# Appendix: Mean-field phase diagram of the random-field Ising model

## A.1 Premises and conventions

Temperatures are measured in energy units ($k_B=1$) until Section A.7, and $\beta=1/T$. The derivation rests on three premises.

1. There are $N$ Ising spins $s_i=\pm1$, and every pair is coupled with the same strength $J/N$, where $J>0$:
$$\mathcal H=-\frac{J}{2N}\Big(\sum_i s_i\Big)^2-\sum_i h_i s_i . \tag{A1}$$
2. The fields $h_i$ are quenched. They are drawn independently from an even distribution $P(h)=P(-h)$ with a finite mean of $|h|$, and they are held fixed in the thermal trace. Square brackets $[\dots]$ denote the average over $P$ throughout.
3. The system is in equilibrium, and the limit $N\to\infty$ is taken at fixed $T>0$. Zero temperature means the limit $T\to0$ taken afterwards.

Two distributions are treated, the Gaussian of width $\sigma$ and the bimodal one of size $h_0$:

$$P_{\rm G}(h)=\frac{e^{-h^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad P_{\rm B}(h)=\tfrac12\,\delta(h-h_0)+\tfrac12\,\delta(h+h_0). \tag{A2}$$

Their root-mean-square fields are $\sigma$ and $h_0$, respectively.

## A.2 Free energy and equation of state

With $M=\sum_i s_i$, completing the square in a Gaussian integral gives

$$e^{\beta JM^2/2N}=\sqrt{\frac{N\beta J}{2\pi}}\int_{-\infty}^{\infty}dm\;e^{-N\beta Jm^2/2+\beta JmM}.$$

The exponent on the right is linear in the spins, so the trace factorises, and spin $i$ contributes $2\cosh\beta(Jm+h_i)$. The partition function for one realisation of the fields is therefore

$$Z=\sqrt{\frac{N\beta J}{2\pi}}\int_{-\infty}^{\infty}dm\;e^{-N\beta f_N(m)},\qquad f_N(m)=\frac{Jm^2}{2}-\frac TN\sum_i\ln 2\cosh\beta(Jm+h_i). \tag{A3}$$

The sum in $f_N$ consists of independent, identically distributed terms, which have a finite mean by premise 2. By the strong law of large numbers, $f_N(m)$ converges with probability one to

$$f(m)=\frac{Jm^2}{2}-T\,\big[\ln 2\cosh\beta(Jm+h)\big]. \tag{A4}$$

Since $|\tanh|\le1$, the slopes obey $|f_N'|\le J(|m|+1)$ for every $N$, and the convergence is uniform on bounded intervals. For the same reason $f_N(m)\ge f_N(0)+Jm^2/2-J|m|$, which confines the weight of the integral to such an interval. Laplace's method then gives the free energy per spin as the global minimum of $f$, with the same value for almost every realisation of the fields.

Differentiating (A4) yields

$$f'(m)=J\{m-g(Jm)\},\qquad g(u)=\big[\tanh\beta(u+h)\big], \tag{A5}$$

so the stationary points satisfy the equation of state

$$m=\Big[\tanh\frac{Jm+h}{T}\Big]. \tag{A6}$$

A small uniform field added to all the $h_i$ changes the minimum of $f$ at the rate $-g(Jm)=-m$. The minimising $m$ is thus the magnetisation per spin. Because $P$ is even, $g$ is odd and $f$ is even, and it suffices to consider $m\ge0$. The point $m=0$ solves (A6) at every temperature. The phase is called disordered when this point is the global minimum, and ordered when the global minima are a pair $\pm m\neq0$.

## A.3 Expansion about the disordered state

Write $t=\tanh\beta h$. Repeated use of $\tanh'=1-\tanh^2$ gives the odd derivatives of the hyperbolic tangent at the argument $\beta h$:

$$\tanh'=1-t^2,\qquad \tanh'''=-2(1-t^2)(1-3t^2),$$

$$\tanh^{(5)}=8(1-t^2)(2-15t^2+15t^4).$$

The even derivatives are odd in $h$ and average to zero. All derivatives are bounded, so the Taylor expansion of $g$ may be averaged term by term. Inserting it in (A5) and integrating over $m$ gives

$$f(m)=f(0)+\frac A2m^2+\frac B4m^4+\frac C6m^6+O(m^8), \tag{A7}$$

with the coefficients

$$\begin{aligned}
A&=J\{1-Jg'(0)\}=J\big\{1-\beta J\,[1-t^2]\big\},\\
B&=-\frac{J^4}{3!}\,g'''(0)=\frac{\beta^3J^4}{3}\,\big[(1-t^2)(1-3t^2)\big],\\
C&=-\frac{J^6}{5!}\,g^{(5)}(0)=-\frac{\beta^5J^6}{15}\,\big[(1-t^2)(2-15t^2+15t^4)\big].
\end{aligned} \tag{A8}$$

The disordered state is a local minimum for $A>0$ and a local maximum for $A<0$. Its stability changes on the curve $A=0$, that is,

$$T=J\,\big[\operatorname{sech}^2(h/T)\big]. \tag{A9}$$

This curve is a phase boundary provided that no minimum at finite $m$ lies lower. The following criterion is sufficient for that.

**Concavity criterion.** Suppose $g''(u)<0$ for all $u>0$. Since $g(0)=0$ and $g$ is bounded, the ratio $g(Jm)/m$ then falls strictly from $Jg'(0)$ to zero as $m$ increases. By (A5), $f'(m)$ has the sign of $1-g(Jm)/m$. If $A\ge0$, this sign is positive for all $m>0$, and $m=0$ is the global minimum. If $A<0$, the sign changes once, from negative to positive, and the single positive root of (A6) is the global minimum. The strict decrease of the ratio forces this root to zero as $Jg'(0)$ approaches 1 from above. The transition is then continuous and lies on (A9).

## A.4 Gaussian fields

### Order of the transition

Let $k(y)=\beta\operatorname{sech}^2\beta y$, so that $g'(u)=\int P_{\rm G}(h)\,k(u+h)\,dh$. Differentiate once more, substitute $y=u+h$, and fold the negative half-axis onto the positive one, using that $k'$ is odd and $P_{\rm G}$ even:

$$g''(u)=\int_0^\infty k'(y)\,\{P_{\rm G}(y-u)-P_{\rm G}(y+u)\}\,dy. \tag{A10}$$

For $y>0$ the factor $k'(y)$ is negative. For $u>0$ the expression in braces is positive, because $|y-u|<y+u$ and $P_{\rm G}$ decreases with the modulus of its argument. Hence $g''(u)<0$, and by the concavity criterion the transition is continuous at every $T>0$.

Differentiating (A10) at $u=0$ gives

$$g'''(0)=-2\int_0^\infty k'(y)\,P_{\rm G}'(y)\,dy<0 .$$

Thus $B>0$ along the whole boundary, and there is no tricritical point. Just inside the ordered phase, (A7) gives $m^2\simeq-A/B$.

### The critical line

Substitute $h=Ty$ in the average in $A$ and put $r=T/\sigma$. Then $Jg'(0)=(J/\sigma)\,I(r)$, where

$$I(r)=\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-r^2y^2/2}\operatorname{sech}^2y\;dy .$$

The system is ordered for $\sigma/J<I(T/\sigma)$, and the critical line has the parametric form

$$\frac\sigma J=I(r),\qquad \frac{T_c}{J}=r\,I(r),\qquad 0<r<\infty. \tag{A11}$$

The function $I$ decreases strictly with $r$ and tends to zero. The substitution $v=ry$ gives

$$r\,I(r)=\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-v^2/2}\operatorname{sech}^2(v/r)\,dv,$$

which increases strictly from 0 to 1. Consequently $T_c$ falls monotonically as $\sigma$ grows, starting from $T_c=J$ at $\sigma=0$. For weak disorder, inserting $\operatorname{sech}^2x=1-x^2+O(x^4)$ in (A9) gives

$$T_c=J-\frac{\sigma^2}{J}+O(\sigma^4/J^3).$$

The other end of the line is $r\to0$. Since $\int_{-\infty}^\infty\operatorname{sech}^2y\,dy=2$, the critical temperature reaches zero at the width

$$\sigma_c=\sqrt{\frac2\pi}\;J, \tag{A12}$$

which is 0.798 $J$. Expanding the exponential in $I(r)$, with $\int_{-\infty}^\infty y^2\operatorname{sech}^2y\,dy=\pi^2/6$, gives $I(r)=\sqrt{2/\pi}\,\{1-\pi^2r^2/24+O(r^4)\}$. To leading order $r=T_c/\sigma_c$, so the line approaches its end as

$$\sigma=\sigma_c\Big\{1-\frac{\pi^3}{48}\,\frac{T_c^2}{J^2}+O(T_c^4/J^4)\Big\}.$$

At $T=0$ the hyperbolic tangent in (A6) becomes the sign function. Fields with $|h|>Jm$ cancel in pairs, and the remaining ones give

$$m=\int_{-Jm}^{Jm}P_{\rm G}(h)\,dh=\operatorname{erf}\Big(\frac{Jm}{\sqrt2\,\sigma}\Big). \tag{A13}$$

The right side is concave for $m>0$ and has the initial slope $\sigma_c/\sigma$. The ground-state magnetisation therefore also vanishes continuously at $\sigma_c$.

## A.5 Bimodal fields

### Reduction to one function

For $P_{\rm B}$ the averages in (A8) are even in $t$ and reduce to their values at $t=\tanh\beta h_0$, which is the meaning of $t$ from here on. Define

$$z=2\beta Jm,\qquad c=\cosh2\beta h_0=\frac{1+t^2}{1-t^2}.$$

A fixed $c$ is a ray of fixed $h_0/T$ in the $(h_0,T)$ plane, and the phase boundary will be located ray by ray. The identity $2\cosh(x+y)\cosh(x-y)=\cosh2x+\cosh2y$ combines the two terms of the average in (A4):

$$f(m)-f(0)=\frac{Tz^2}{8}\Big\{\frac TJ-\Theta(z)\Big\},\qquad \Theta=\frac{4L}{z^2},\qquad L=\ln\frac{\cosh z+c}{1+c}. \tag{A14}$$

At the origin, $\Theta(0)=2/(1+c)=1-t^2$. The same identity gives $g(Jm)=\psi(z)$, where

$$\psi=\frac{dL}{dz}=\frac{\sinh z}{\cosh z+c},\qquad \psi'=\frac{1+c\cosh z}{(\cosh z+c)^2},$$

$$\psi''=\frac{\sinh z\,(c^2-2-c\cosh z)}{(\cosh z+c)^3}. \tag{A15}$$

The factor $c^2-2-c\cosh z$ decreases without bound for $z>0$, starting from the value $(c-2)(c+1)$. The rays therefore fall into two classes, separated by $c=2$, or equivalently $t^2=1/3$.

### The continuous line and the tricritical point

For $c\le2$, (A15) gives $\psi''<0$ for all $z>0$, and the concavity criterion applies. The transition is continuous and lies on (A9), which now reads

$$T=J(1-t^2),\qquad h_0=J(1-t^2)\operatorname{artanh}t,\qquad 0\le t^2\le\tfrac13. \tag{A16}$$

By (A8), $B$ is positive for $t^2<1/3$ and vanishes at $t^2=1/3$. The point with $A=B=0$ is thus

$$\tanh^2\frac{h_t}{T_t}=\frac13,\qquad T_t=\frac{2J}{3},\qquad h_t=\frac{2J}{3}\operatorname{artanh}\frac1{\sqrt3}=\frac J3\ln(2+\sqrt3), \tag{A17}$$

so that $h_t$ equals 0.439 $J$. There $\beta J=3/2$ and $(1-t^2)(2-15t^2+15t^4)=-8/9$, which gives $C=9J/20>0$. With $A=B=0$ and $C>0$, (A17) is a tricritical point.

On the ray $c=2$ through this point, $B=0$ and $A=J(1-T_t/T)$. Minimising (A7) just below $T_t$ gives

$$m^4\simeq-\frac AC\simeq\frac{10}{3}\,\frac{T_t-T}{J}.$$

The order-parameter exponent is therefore $1/4$ on this ray. On the rays with $c<2$, where $m^2\simeq-A/B$, it is $1/2$.

### Existence of a first-order transition

By (A14), some $m\ne0$ has a lower free energy than $m=0$ precisely when $T/J$ is below the maximum of $\Theta$. To find that maximum, introduce $D(z)=z\psi-2L$. Direct differentiation gives

$$\Theta'=\frac{4D}{z^3},\qquad D'=z\psi'-\psi,\qquad D''=z\psi'',\qquad D(0)=D'(0)=0 .$$

For $c>2$, $\psi''$ changes sign once, from positive to negative. Thus $D'$ first rises from zero and then falls monotonically to its limit $-1$, changing sign once. In turn $D$ first rises from zero and then falls to $-\infty$, so it has a single positive zero $z^*$. The function $\Theta$ has its global maximum there, with $\Theta(z^*)>\Theta(0)$.

At $T=J\,\Theta(z^*)$ the states $m=0$ and $m^*=z^*T/2J$ have equal free energy, and no state lies lower. The system is disordered above this temperature and ordered below it, and the magnetisation jumps by $m^*$. The transition is of first order. It occurs while $A=J\{1-J\,\Theta(0)/T\}$ is still positive, so the part of (A9) with $t^2>1/3$ is a limit of local stability inside the ordered phase.

### The first-order line in closed form

The definition of $L$ gives $1-e^{-L}=(\cosh z-1)/(\cosh z+c)$, and hence $\psi=(1-e^{-L})\coth(z/2)$. The condition $D=0$ becomes

$$L=a\,(1-e^{-L}),\qquad a=\frac z2\coth\frac z2>1,$$

in which $c$ no longer appears. The right side is bounded and concave in $L$, with initial slope $a>1$, so there is a single positive root. Rearranged, the equation reads $(L-a)\,e^{L-a}=-a\,e^{-a}$. Its solutions are branches of the Lambert function, defined by $We^W=x$. The root $L=0$ has $L-a<-1$ and belongs to the lower branch, so the positive root belongs to the principal branch $W_0$.

Every $z>0$ occurs as $z^*$ on some ray. Indeed, at fixed $z$, $D$ is negative for $c=2$, where $D''<0$, whereas for large $c$ it behaves as $2(a-1)(\cosh z-1)/c>0$. It therefore vanishes at some $c>2$. Using $z=z^*$ as the parameter and solving the definition of $L$ for $c$ gives the whole line:

$$\begin{aligned}
L&=a+W_0(-a\,e^{-a}), & c&=\frac{\cosh z-1}{e^L-1}-1,\\
\frac TJ&=\frac{4L}{z^2}, & \frac{h_0}{J}&=\frac{2L}{z^2}\operatorname{arcosh}c,\qquad m^*=\frac{2L}{z}.
\end{aligned} \tag{A18}$$

For $z\to0$, expanding both sides of $L/(1-e^{-L})=a$ gives

$$\frac L2+\frac{L^2}{12}+\dots=\frac{z^2}{12}\Big(1-\frac{z^2}{60}+\dots\Big),\qquad L=\frac{z^2}{6}\Big(1-\frac{2z^2}{45}+\dots\Big).$$

Then $c\to2$ and $T/J=\tfrac23(1-2z^2/45+\dots)$, so the line starts at the tricritical point. Since $m^*\simeq z/3$, the jump opens along the line as

$$m^{*2}\simeq\frac{15}{4}\,\frac{T_t-T}{J}.$$

For $z\to\infty$, both $a-z/2$ and $L-a$ tend to zero. Hence $c\simeq e^{z/2}/2$ and $\operatorname{arcosh}c\simeq z/2$, and (A18) gives

$$T\to0,\qquad h_0\to\frac J2,\qquad m^*\to1. \tag{A19}$$

The ground-state energy gives the same end point. At $T=0$, (A4) becomes $f=Jm^2/2-\max(J|m|,h_0)$. For $0<h_0<J$ it has a minimum $-h_0$ at $m=0$, where each spin follows its own field, and minima $-J/2$ at $m=\pm1$, where all spins are aligned. These energies cross at $h_0=J/2$.

### Local stability of the disordered state

With $y=h_0/T$, the quadratic coefficient is $A=J\{1-(J/h_0)\,y\operatorname{sech}^2y\}$. The function $y\operatorname{sech}^2y$ has its maximum where $2y\tanh y=1$, and its value there defines a field $h_s$ equal to 0.448 $J$. This field lies between $h_t$ and $J/2$. For $h_s<h_0<J/2$ the state $m=0$ remains a local minimum at every temperature, although the equilibrium state at low temperature is ordered.

## A.6 The phase diagram

Under premises 1–3, the two distributions give the following phase boundaries.

- **Gaussian fields.** The continuous line (A11) runs from $T=J$ at $\sigma=0$ to $T=0$ at $\sigma_c=\sqrt{2/\pi}\,J$.
- **Bimodal fields.** The continuous line (A16) runs from $T=J$ at $h_0=0$ to the tricritical point (A17) at $T_t=2J/3$. From there the first-order line (A18) continues to $T=0$ at $h_0=J/2$.

The two boundaries, drawn as root-mean-square field against temperature with the ordered phase below them, merge for weak disorder but separate on cooling, the Gaussian one rising to 0.798 $J$ and the bimodal one only to $J/2$. The bimodal curve $A=0$ is the phase boundary only for $T\ge T_t$. At lower temperatures the boundary follows the points computed from (A18), while the curve $A=0$ passes through its maximum $h_s$ = 0.448 $J$ and falls away inside the ordered phase, where it marks the limit of local stability of $m=0$.

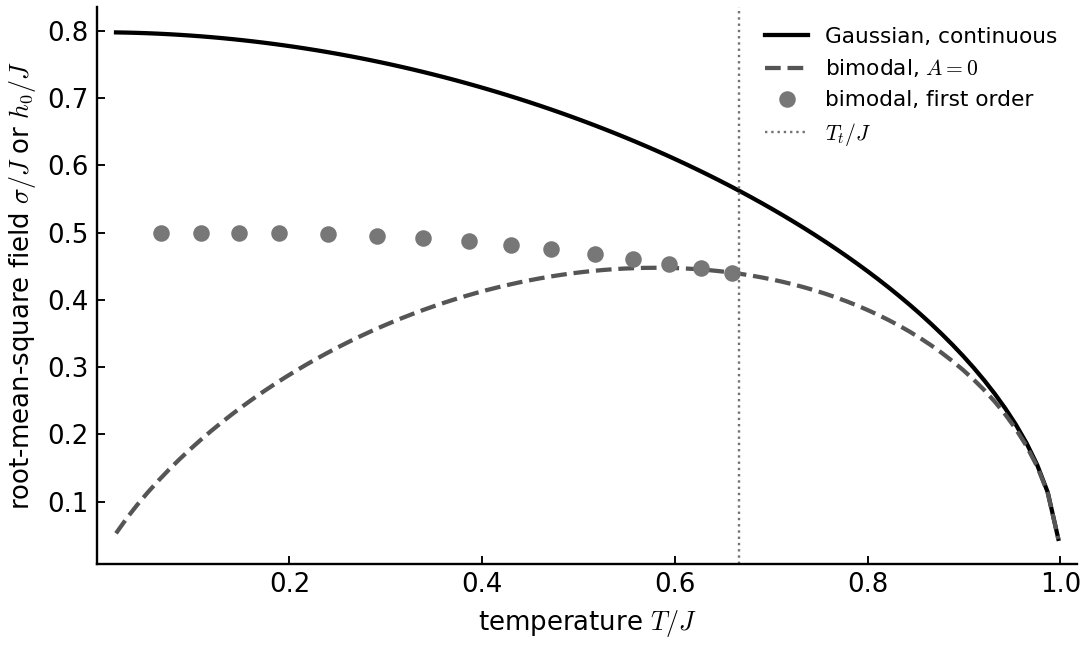

## A.7 Illustration: a mixed Jahn–Teller crystal with random strains

Consider a model of a mixed Jahn–Teller crystal of the Dy(As,V)O₄ kind. Each active ion is assumed to have two electronic states, $s_i=\pm1$, which a strain splits linearly with a coupling energy $\lambda$. The strain at ion $i$ is the sum of a uniform classical part $\varepsilon$, with elastic energy $K\varepsilon^2/2$ per ion, and a frozen part $e_i$ that represents the random substitution. The $e_i$ are assumed independent and symmetrically distributed. The Hamiltonian is

$$\mathcal H_{\rm JT}=\frac{NK}{2}\,\varepsilon^2-\lambda\sum_i(\varepsilon+e_i)\,s_i .$$

With the identifications

$$J=\frac{\lambda^2}{K},\qquad h_i=\lambda e_i,\qquad \varepsilon=\frac\lambda K\,m, \tag{A20}$$

the elastic energy is $NJm^2/2$ and the field on spin $i$ is $Jm+h_i$. The trace over the spins and the integral over $\varepsilon$ then reproduce (A3) up to a constant factor. The order parameter measures the spontaneous strain, and a root-mean-square random strain $e$ corresponds to a reduced field $w=Ke/\lambda$, equal to $\sigma/J$ or $h_0/J$.

Take the assumed values $\lambda$ = 0.3 eV, $K$ = 100 eV and $e$ = 0.14 %. All the numbers that follow belong to this model and are not measured properties of the compound. The coupling is $J$ = 0.900 meV. Without disorder the crystal orders at $J/k_B$ = 10.4 K, and its strain saturates at $\lambda/K$ = 0.300 %.

For Gaussian strains, order disappears at $e$ = 0.239 %. For bimodal strains, the tricritical point lies at $e$ = 0.132 % and 6.96 K, and the first-order line ends at $e$ = 0.150 %. The assumed random strain gives $w$ = 0.467, which is below $\sigma_c/J$ and between $h_s/J$ and $1/2$.

**Gaussian strains.** Solving $I(r)=w$ gives $r$ = 1.66, and by (A11) the crystal distorts continuously at 8.11 K. At zero temperature (A13) gives $m$ = 0.960, a spontaneous strain of 0.288 %.

**Bimodal strains.** Solving $h_0/J=w$ in (A18) gives $z$ = 2.63. The transition is of first order and occurs at the lower temperature 5.46 K. There the order parameter jumps from zero to $m^*$ = 0.688, and the strain jumps by 0.206 %. Because $h_0>h_s$, the undistorted state of this model remains a local minimum of the free energy at all lower temperatures.